Dear Marta,

In the fringe of the hydrogen arc that feeds your wafer-cleaning chamber, you have a vibrational temperature $T_{\mathrm v}$ below the gas temperature $T$, and you need the dissociation rate of H$_2$ under those conditions. The Marrone--Treanor model gives it as the one-temperature rate coefficient times a factor:
\begin{equation}
\frac{k_{\mathrm d}(T,T_{\mathrm v})}{k_{\mathrm d}(T)}
=\frac{Q(T)\,Q(T_F)}{Q(T_{\mathrm v})\,Q(-U)},
\qquad
\frac1{T_F}=\frac1{T_{\mathrm v}}-\frac1T-\frac1U .
\label{result}
\end{equation}
The mean vibrational energy removed per dissociation is the thermal mean at $T_F$. Below I derive both statements twice, starting once from collisions that break molecules and once from collisions that form them.

\section*{Conventions}

The bound vibrational levels have energies $E_n$, measured from the lowest level, and the dissociation limit lies at $D$ on the same scale. There are finitely many levels below $D$, with at least two different energies. Rotation takes no part in the energy balance, and neither does the internal energy of the collision partner M. The parameter $U$ is a positive temperature that sets how strongly dissociation favours high levels.

I write $\beta=1/k_BT$, $\beta_{\mathrm v}=1/k_BT_{\mathrm v}$, $\beta_U=1/k_BU$ and $\beta_F=1/k_BT_F$, so that $\beta_F=\beta_{\mathrm v}-\beta-\beta_U$. For any real $b$, let
\begin{equation}
Z(b)=\sum_n e^{-bE_n},\qquad
\varepsilon(b)=\frac1{Z(b)}\sum_n E_n e^{-bE_n}=-\frac{d\ln Z}{db}.
\label{defs}
\end{equation}
Then $Q(T)=Z(1/k_BT)$, and $Q(-U)=Z(-\beta_U)=\sum_n e^{+E_n/k_BU}$. The sums are finite, so negative arguments cause no trouble. Differentiating once more shows that $d\varepsilon/db$ is minus the variance of $E_n$ in the distribution $e^{-bE_n}/Z(b)$. Hence $\varepsilon(b)$ falls strictly as $b$ rises.

The fraction of molecules in level $n$ is $f_n(\beta_{\mathrm v})=e^{-\beta_{\mathrm v}E_n}/Z(\beta_{\mathrm v})$. With number densities $N$ of H$_2$ and $N_{\mathrm M}$ of partners, the number of dissociations per volume and time is $k_{\mathrm d}(T,T_{\mathrm v})NN_{\mathrm M}$, where
\begin{equation}
k_{\mathrm d}(T,T_{\mathrm v})=\sum_n f_n(\beta_{\mathrm v})\,k_n(T)
\label{average}
\end{equation}
and $k_n(T)$ is the rate coefficient from level $n$. The one-temperature coefficient is $k_{\mathrm d}(T)=k_{\mathrm d}(T,T)$.

\section*{First route: count the collisions that break molecules}

Let $E$ be the relative kinetic energy of molecule and partner, and $\mu$ their reduced mass. A molecule in level $n$ still needs the energy $D-E_n$, so its dissociation cross section $\sigma_n$ vanishes for $E<D-E_n$. Above that threshold I take
\begin{equation}
E\,\sigma_n(E)=e^{-(D-E_n)/k_BU}\,S\bigl(E-(D-E_n)\bigr),
\label{sigma}
\end{equation}
where $S$ is a non-negative function of the excess energy, the same for all levels. The exponential is the Marrone--Treanor weight: apart from a constant, it is $e^{E_n/k_BU}$. The line-of-centres model is the case $S(y)=\sigma_0y$, for which
\begin{equation}
\sigma_n(E)=\sigma_0e^{-(D-E_n)/k_BU}\left(1-\frac{D-E_n}{E}\right).
\end{equation}

The relative speed $g$ follows the Maxwell distribution at $T$. Averaging $g\sigma_n$ over it gives
\begin{equation}
k_n(T)=4\pi\left(\frac{\mu}{2\pi k_BT}\right)^{3/2}
\int_0^\infty g^3\sigma_n\,e^{-\mu g^2/2k_BT}\,dg .
\end{equation}
With $E=\mu g^2/2$ we have $g^3dg=2E\,dE/\mu^2$, and therefore
\begin{equation}
k_n(T)=\sqrt{\frac{8}{\pi\mu}}\,(k_BT)^{-3/2}
\int_{D-E_n}^\infty E\,\sigma_n(E)\,e^{-\beta E}\,dE .
\end{equation}
Now insert (\ref{sigma}) and shift the variable to $y=E-(D-E_n)$. The threshold leaves the integral as a Boltzmann factor:
\begin{equation}
k_n(T)=C(T)\,e^{-(\beta+\beta_U)(D-E_n)},
\label{kn}
\end{equation}
\begin{equation}
C(T)=\sqrt{\frac{8}{\pi\mu}}\,(k_BT)^{-3/2}\int_0^\infty S(y)e^{-\beta y}\,dy .
\end{equation}
For line-of-centres collisions the last integral is $\sigma_0(k_BT)^2$, so $C(T)=\sigma_0\sqrt{8k_BT/\pi\mu}$. In every case $C(T)$ is independent of $n$.

Putting (\ref{kn}) into (\ref{average}) collects three exponents in $E_n$:
\begin{align}
k_{\mathrm d}(T,T_{\mathrm v})
&=\frac{C(T)e^{-(\beta+\beta_U)D}}{Z(\beta_{\mathrm v})}
\sum_n e^{-(\beta_{\mathrm v}-\beta-\beta_U)E_n}\nonumber\\
&=C(T)e^{-(\beta+\beta_U)D}\,\frac{Z(\beta_F)}{Z(\beta_{\mathrm v})}.
\label{kneq}
\end{align}
When $T_{\mathrm v}=T$, the definition of $\beta_F$ gives $\beta_F=-\beta_U$, so
\begin{equation}
k_{\mathrm d}(T)=C(T)e^{-(\beta+\beta_U)D}\,\frac{Z(-\beta_U)}{Z(\beta)}.
\label{keq}
\end{equation}
Dividing (\ref{kneq}) by (\ref{keq}) cancels $C(T)$ and the factor containing $D$, and leaves (\ref{result}).

The energy statement follows from the same sum. A dissociation from level $n$ removes the vibrational energy $E_n$, and such events occur in proportion to $f_nk_n$, hence to $e^{-\beta_FE_n}$. Their mean is
\begin{equation}
\frac{\sum_nE_nf_nk_n}{\sum_nf_nk_n}
=\frac{\sum_nE_ne^{-\beta_FE_n}}{Z(\beta_F)}=\varepsilon(\beta_F).
\label{energy}
\end{equation}

\section*{Second route: start from the molecules that form}

This route uses no cross section. Consider the reverse process, H + H + M $\to$ H$_2(n)$ + M, in a gas at temperature $T$. The premise is that a newly formed molecule appears in level $n$ with probability
\begin{equation}
p_n=\frac{e^{E_n/k_BU}}{Z(-\beta_U)} .
\label{nascent}
\end{equation}

In full equilibrium at $T$, detailed balance makes the number of molecules leaving level $n$ by dissociation equal to the number entering it by recombination. The fraction of dissociations that start from level $n$ is then also $p_n$:
\begin{equation}
\frac{f_n(\beta)k_n(T)}{k_{\mathrm d}(T)}=p_n .
\label{balance}
\end{equation}
The coefficients $k_n(T)$ do not depend on the composition of the gas or on how the levels are filled. Equation (\ref{balance}) therefore still fixes them when the gas is out of equilibrium.

Keep $T$ fixed and let the inverse vibrational temperature $b$ run from $\beta$ to $\beta_{\mathrm v}$. Write $K(b)=\sum_nf_n(b)k_n(T)$ for the rate coefficient on the way, and $h_n(b)=f_n(b)k_n(T)/K(b)$ for the fraction of dissociations from level $n$. At the start, $h_n(\beta)=p_n$. Since $k_n$ stays fixed, $h_n$ changes through the populations and a factor common to all levels:
\begin{equation}
h_n(b)=\frac{K(\beta)Z(\beta)}{K(b)Z(b)}\,p_n\,e^{-(b-\beta)E_n}.
\end{equation}
The dependence on $n$ is $e^{-(b-\beta-\beta_U)E_n}$. Because the $h_n$ add up to one,
\begin{equation}
h_n(b)=\frac{e^{-(b-\beta-\beta_U)E_n}}{Z(b-\beta-\beta_U)} .
\end{equation}
The dissociating molecules thus have a Boltzmann distribution of their own, and their mean vibrational energy is $\varepsilon(b-\beta-\beta_U)$. At $b=\beta_{\mathrm v}$ this is $\varepsilon(\beta_F)$, the energy statement.

The rate follows from that energy. From the definition of $f_n$,
\begin{equation}
\frac{df_n}{db}=\bigl[\varepsilon(b)-E_n\bigr]f_n .
\end{equation}
Multiply by $k_n$, sum over $n$ and divide by $K$:
\begin{equation}
\frac{d\ln K}{db}=\varepsilon(b)-\sum_nh_nE_n
=\varepsilon(b)-\varepsilon(b-\beta-\beta_U).
\label{tolman}
\end{equation}
The logarithmic slope of the rate is the mean energy of all molecules minus that of the molecules that dissociate. Since $\varepsilon=-d\ln Z/db$, integration gives
\begin{align}
\ln\frac{k_{\mathrm d}(T,T_{\mathrm v})}{k_{\mathrm d}(T)}
&=\int_\beta^{\beta_{\mathrm v}}
\bigl[\varepsilon(b)-\varepsilon(b-\beta-\beta_U)\bigr]db\nonumber\\
&=\Bigl[-\ln Z(b)+\ln Z(b-\beta-\beta_U)\Bigr]_\beta^{\beta_{\mathrm v}}\nonumber\\
&=\ln\frac{Z(\beta)\,Z(\beta_F)}{Z(\beta_{\mathrm v})\,Z(-\beta_U)} ,
\end{align}
which is (\ref{result}) again.

Equation (\ref{tolman}) also settles the direction of the effect. The shift $\beta+\beta_U$ is positive and $\varepsilon$ falls with its argument, so the right-hand side is negative. At fixed $T$, the rate coefficient falls as the vibration gets colder, and in your fringe the factor is below one.

\section*{What each route assumes}

Both routes assume that the bound levels follow a Boltzmann distribution at $T_{\mathrm v}$, that translation is thermal at $T$, and that rotation and the internal energy of M stay out of the balance.

The first route adds the cross section (\ref{sigma}): one function of excess energy for all levels, times the exponential weight. In return it gives the absolute coefficient (\ref{kneq}) once $S$ is known. The weight $U$ belongs to the cross section there, so it is the same at every gas temperature.

The second route adds detailed balance and the distribution (\ref{nascent}) of newly formed molecules. It needs that distribution at your one value of $T$, so $U$ may differ from one gas temperature to another. It says nothing about how the cross section depends on collision energy, and it yields the ratio without the absolute rate.

The premises meet at $T_{\mathrm v}=T$. There the first route gives $f_nk_n$ proportional to $e^{E_n/k_BU}$, which is the distribution from which the second route starts. In the limit $1/U\to0$, every bound level contributes equally to dissociation at $T_{\mathrm v}=T$.

\section*{Numbers for two readings}

To show the sizes involved, I use a model diatomic gas in place of real H$_2$. Its levels are evenly spaced, $E_n=nw$, with an assumed quantum $w=$ 0.5~eV, an assumed dissociation limit $D=$ 4.4~eV and an assumed $U=$ 17000~K. Nine levels, $n=0$ to $8$, lie below $D$. With $x=w/k_BT$, the sums for $x\neq0$ are
\begin{equation}
Q(T)=\frac{1-e^{-9x}}{1-e^{-x}},\qquad
\varepsilon=w\left(\frac1{e^x-1}-\frac9{e^{9x}-1}\right),
\end{equation}
and the same formulas serve at $T_{\mathrm v}$, $T_F$ and $-U$. Take a gas temperature of 5000~K and two illustrative vibrational readings:

\begin{center}
\begin{tabular}{lcc}
\hline
$T_{\mathrm v}$ (K) & 3000 & 4500\\
$T_F$ (K) & 1.34 × 10⁴ & −2.73 × 10⁴\\
$Q(T_{\mathrm v})$ & 1.17 & 1.38\\
$Q(T_F)$ & 2.79 & 24.4\\
$k_{\mathrm d}(T,T_{\mathrm v})/k_{\mathrm d}(T)$ & 0.0687 & 0.508\\
Energy removed per dissociation (eV) & 0.831 & 2.67\\
\hline
\end{tabular}
\end{center}

\noindent Both columns share $Q(T)=$ 1.46 and $Q(-U)=$ 50.6.

The negative $T_F$ in the second column is no error. It means that the dissociating molecules come more often from high levels than from low ones. The sign changes where $1/T_{\mathrm v}=1/T+1/U$, that is, at
\begin{equation}
T_{\mathrm v}=\frac{TU}{T+U},
\end{equation}
which is 3860~K here. At that point $1/T_F=0$, all levels contribute equally, and $Q(T_F)$ equals the number of levels.

The rate factor drops further below one as the vibration gets colder, and at a given $T_{\mathrm v}<T$ it is smaller for smaller $U$. The curves show $k_{\mathrm d}(T,T_{\mathrm v})/k_{\mathrm d}(T)$ for the model gas against $T_{\mathrm v}$, with the gas temperature held at 5000 K and the quantum at 0.5 eV. The middle curve has the $U$ of the table, and all three meet at one where $T_{\mathrm v}=T$.

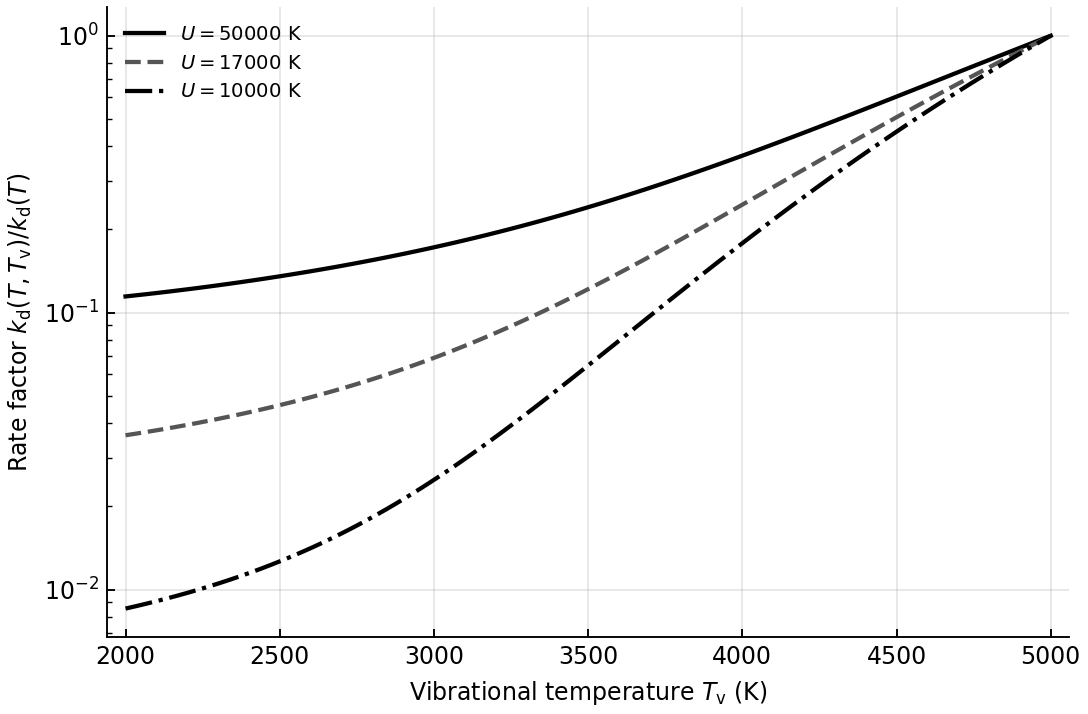

Two consequences bear on your measurement. The first is how an error in $T_{\mathrm v}$ passes into the rate. Equation (\ref{tolman}) with $b=1/k_BT_{\mathrm v}$ gives
\begin{equation}
\left(\frac{\partial\ln k_{\mathrm d}}{\partial\ln T_{\mathrm v}}\right)_T
=\frac{\varepsilon(\beta_F)-\varepsilon(\beta_{\mathrm v})}{k_BT_{\mathrm v}} .
\end{equation}
For the colder reading this is 2.89, so a small relative error in $T_{\mathrm v}$ appears in the model's rate multiplied by that number.

The second concerns the energy balance. Let $R$ be the number of dissociations per volume and time, and let dissociation act alone on the vibration. The density of molecules then changes as $dN/dt=-R$, and that of vibrational energy as $d(N\varepsilon_{\mathrm v})/dt=-R\,\varepsilon(\beta_F)$, with $\varepsilon_{\mathrm v}=\varepsilon(\beta_{\mathrm v})$. Subtracting the part due to the lost molecules leaves
\begin{equation}
N\frac{d\varepsilon_{\mathrm v}}{dt}=-R\bigl[\varepsilon(\beta_F)-\varepsilon_{\mathrm v}\bigr].
\end{equation}
Since $\beta_F<\beta_{\mathrm v}$, the bracket is positive, and dissociation cools the vibration of the molecules that remain. For the colder reading the bracket is 0.746~eV. Enter $\varepsilon(\beta_F)$ in the balance for the total vibrational energy, and the bracket in the balance for the mean energy per surviving molecule.

With best wishes,

Henrik